# Transparency density of a nitride quantum well

I want the sheet density at which a polar InGaN well changes from absorbing to amplifying light at its band edge. With one electron and one hole subband and equal sheet densities $n$, the condition I derive is

$$e^{-n/N_c}+e^{-n/N_v}=1,\qquad N_i=\frac{m_i k_BT}{\pi\hbar^2}\quad(i=c,v).$$

## Premises and conventions

1. The well holds one conduction subband with edge $E_c$ and one valence subband with edge $E_v$. Both are isotropic and parabolic in the plane, with positive masses $m_c$ and $m_v$, and both are doubly spin degenerate.
2. Electrons and holes each follow a Fermi distribution at the common temperature $T$, with quasi-Fermi levels $F_c$ and $F_v$. The carriers are treated as free particles with sharp levels.
3. The well is neutral as a whole and holds no trapped charge or ionised dopants, so the electron and hole sheet densities are equal: $n=p$.
4. Optical transitions conserve the in-plane wavevector $\mathbf k$, and the optical matrix element at the band edge is nonzero.

I measure electron kinetic energy upward from $E_c$ and hole kinetic energy downward from $E_v$:

$$\varepsilon_c=\frac{\hbar^2k^2}{2m_c},\qquad \varepsilon_v=\frac{\hbar^2k^2}{2m_v}.$$

The reduced quasi-Fermi levels are

$$\eta_c=\frac{F_c-E_c}{k_BT},\qquad \eta_v=\frac{E_v-F_v}{k_BT}.$$

I write $f_c$ for the probability that a conduction state holds an electron, and $f_h$ for the probability that a valence state is empty.

## Where the polarisation field enters

Let $z$ be the growth axis. For each carrier I take a potential $V(z)$ that contains the band offset, the polarisation field and the electrostatic potential of the carriers themselves. With an in-plane mass independent of $z$, the Hamiltonian is a sum of an in-plane kinetic part and a part acting on $z$ alone. Its eigenfunctions are therefore products of a plane wave and an envelope $\phi(z)$, and its energies are a subband edge plus $\hbar^2k^2/2m_i$.

The field thus changes $E_c$, $E_v$ and the two envelopes, but leaves the in-plane dispersion as it was. The envelopes enter the optical rate through the squared overlap $|\int\phi_c^*\phi_v\,dz|^2$. I keep both effects in view below to see whether they survive in the transparency condition.

## Step 1: density of states

In an area $A$, each in-plane state occupies $(2\pi)^2/A$ in wavevector space. Counting two spins, the number of states per area inside a circle of radius $k$ is

$$2\,\frac{\pi k^2}{(2\pi)^2}=\frac{k^2}{2\pi}=\frac{m_i\varepsilon}{\pi\hbar^2}.$$

Differentiating with respect to $\varepsilon$ gives a constant density of states per area,

$$g_i=\frac{m_i}{\pi\hbar^2},\qquad\text{so that}\qquad N_i=g_i k_BT.$$

The factor of two for spin is already contained in $N_i$.

## Step 2: density as a function of the quasi-Fermi level

With $u=\varepsilon/k_BT$, the electron sheet density is

$$n=N_c\int_0^\infty\frac{du}{1+e^{u-\eta_c}}.$$

The integrand is the derivative of $-\ln(1+e^{\eta_c-u})$. This function vanishes at the upper limit and equals $-\ln(1+e^{\eta_c})$ at the lower one. Hence

$$n=N_c\ln\left(1+e^{\eta_c}\right).$$

The same integral for holes, with $p=n$, gives

$$n=N_v\ln\left(1+e^{\eta_v}\right).$$

## Step 3: occupation of the band edge

At $k=0$ the electron occupation is

$$f_c(0)=\frac{1}{1+e^{-\eta_c}}=1-\frac{1}{1+e^{\eta_c}}.$$

Step 2 gives $1+e^{\eta_c}=e^{n/N_c}$. Substituting this, and repeating the argument for holes, I get

$$f_c(0)=1-e^{-n/N_c},\qquad f_h(0)=1-e^{-n/N_v}.$$

The quasi-Fermi levels have been eliminated, and with them the subband edges. The edge occupations depend on density, temperature and mass alone.

## Step 4: balance of absorption and stimulated emission

Take one pair of states at the same $\mathbf k$. The valence state holds an electron with probability $f_v=1-f_h$. Absorption needs a filled valence state and an empty conduction state; stimulated emission needs the reverse. By Fermi's golden rule both processes have the same coefficient $W$, because the perturbation is Hermitian and the squared matrix elements are equal. The net stimulated emission rate is

$$W\left[f_c(1-f_v)-f_v(1-f_c)\right]=W(f_c-f_v)=W(f_c+f_h-1).$$

Spontaneous emission is not part of this balance. The squared envelope overlap is a factor of $W$, so the polarisation field scales the net rate but does not move its zero. All spin pairs at $k=0$ share the same bracket, so the zero is also independent of the light's polarisation direction, provided that direction couples to the transition.

## Step 5: the transparency condition

At the band edge I define the inversion $w(n)=f_c(0)+f_h(0)-1$. Step 3 gives

$$w(n)=1-e^{-n/N_c}-e^{-n/N_v}.$$

Transparency means $w=0$, which is the stated condition.

The root is unique. The function starts at $w(0)=-1$, tends to $+1$ as $n\to\infty$, and has the positive derivative

$$\frac{dw}{dn}=\frac{e^{-n/N_c}}{N_c}+\frac{e^{-n/N_v}}{N_v}.$$

So there is one density $n_{tr}$, with absorption at the edge below it and gain above it.

I also check that no other transition becomes transparent earlier. At fixed density, $f_c$ and $f_h$ both fall as $k$ grows, because the kinetic energies grow. Therefore $f_c+f_h-1$ at any $k>0$ is smaller than $w(n)$. For $n\le n_{tr}$ it is negative, and every transition above the edge still absorbs.

## Step 6: check against the quasi-Fermi levels

The condition $f_c(0)=1-f_h(0)$ reads

$$\frac{1}{1+e^{-\eta_c}}=\frac{1}{1+e^{\eta_v}},$$

so $\eta_c+\eta_v=0$. Inserting the definitions,

$$F_c-F_v=E_c-E_v.$$

The quasi-Fermi separation equals the band-edge photon energy, which is the Bernard–Duraffourg condition at that energy. If the carriers screen the polarisation field, $E_c-E_v$ has to be taken at the density $n_{tr}$. The value of $n_{tr}$ itself does not change.

## Step 7: scaling and limits

Let $r=m_v/m_c=N_v/N_c$ and $x=n_{tr}/N_c$. The condition becomes

$$e^{-x}+e^{-x/r}=1.$$

Thus $x$ depends on the mass ratio alone, and $n_{tr}=xN_c$ is proportional to $T$ at fixed masses.

Two cases can be solved by hand:

- For $r=1$, both exponentials equal $1/2$ and $n_{tr}=N_c\ln2$.
- For $r=2$, put $s=e^{-x/2}$. Then $s^2+s=1$, whose positive root is $s=(\sqrt5-1)/2$. This gives $n_{tr}=2N_c\ln\frac{1+\sqrt5}{2}$.

For $r>1$ I can also bracket the root. At $n=N_c\ln2$ the sum of exponentials is $1/2+2^{-1/r}>1$, and at $n=N_v\ln2$ it is $2^{-r}+1/2<1$. Since the sum decreases with $n$,

$$N_c\ln2<n_{tr}<N_v\ln2.$$

At fixed $m_c$ and $T$, a heavier hole mass raises $e^{-n/N_v}$ at every positive $n$, so it pushes the transparency density up.

The plot below shows the root $x=n_{tr}/N_c$ against the mass ratio $r$, with $m_c$ and $T$ held fixed. The curve leaves the equal-mass value $\ln2$ at $r=1$ and flattens as the holes get heavier. At $r=10$ the transparency density is only 2.6 times its equal-mass value.

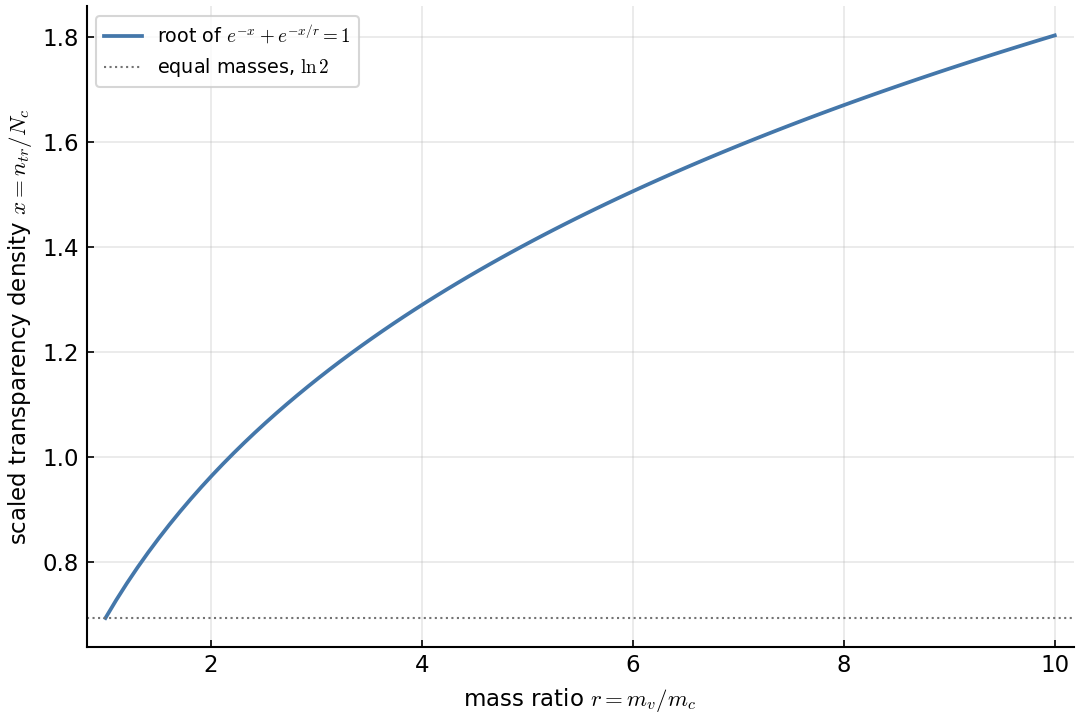

## Numerical illustration: green InGaN laser well

I take a model well at 350 K whose band-edge transition, at the transparency density and with the polarisation field included, lies at 520 nm. The in-plane masses are assumed: $m_c$ is 0.2 and $m_v$ is 1.5 free-electron masses. The results below belong to this model.

The mass ratio is $r=$ 7.50, and solving the scaled equation numerically gives $x=$ 1.63. The remaining quantities follow from Steps 1, 3 and 6:

| Quantity | Value |
|---|---|
| $N_c$ | 2.52 × 10¹² cm⁻² |
| $N_v$ | 1.89 × 10¹³ cm⁻² |
| $f_c(0)$ | 0.804 |
| $f_h(0)$ | 0.196 |
| $F_c-E_c$ | 42.7 meV |
| $F_c-F_v$ | 2.38 eV |

The light electrons fill their band edge to more than one half, while the heavy holes fill theirs to less than one half; the two occupations add to one. Since $\eta_v=-\eta_c$, the level $F_v$ lies above $E_v$ by the same energy that $F_c$ lies above $E_c$.

The transparency density of the model well is

$n_{tr}=xN_c=$ **4.11 × 10¹² cm⁻²**.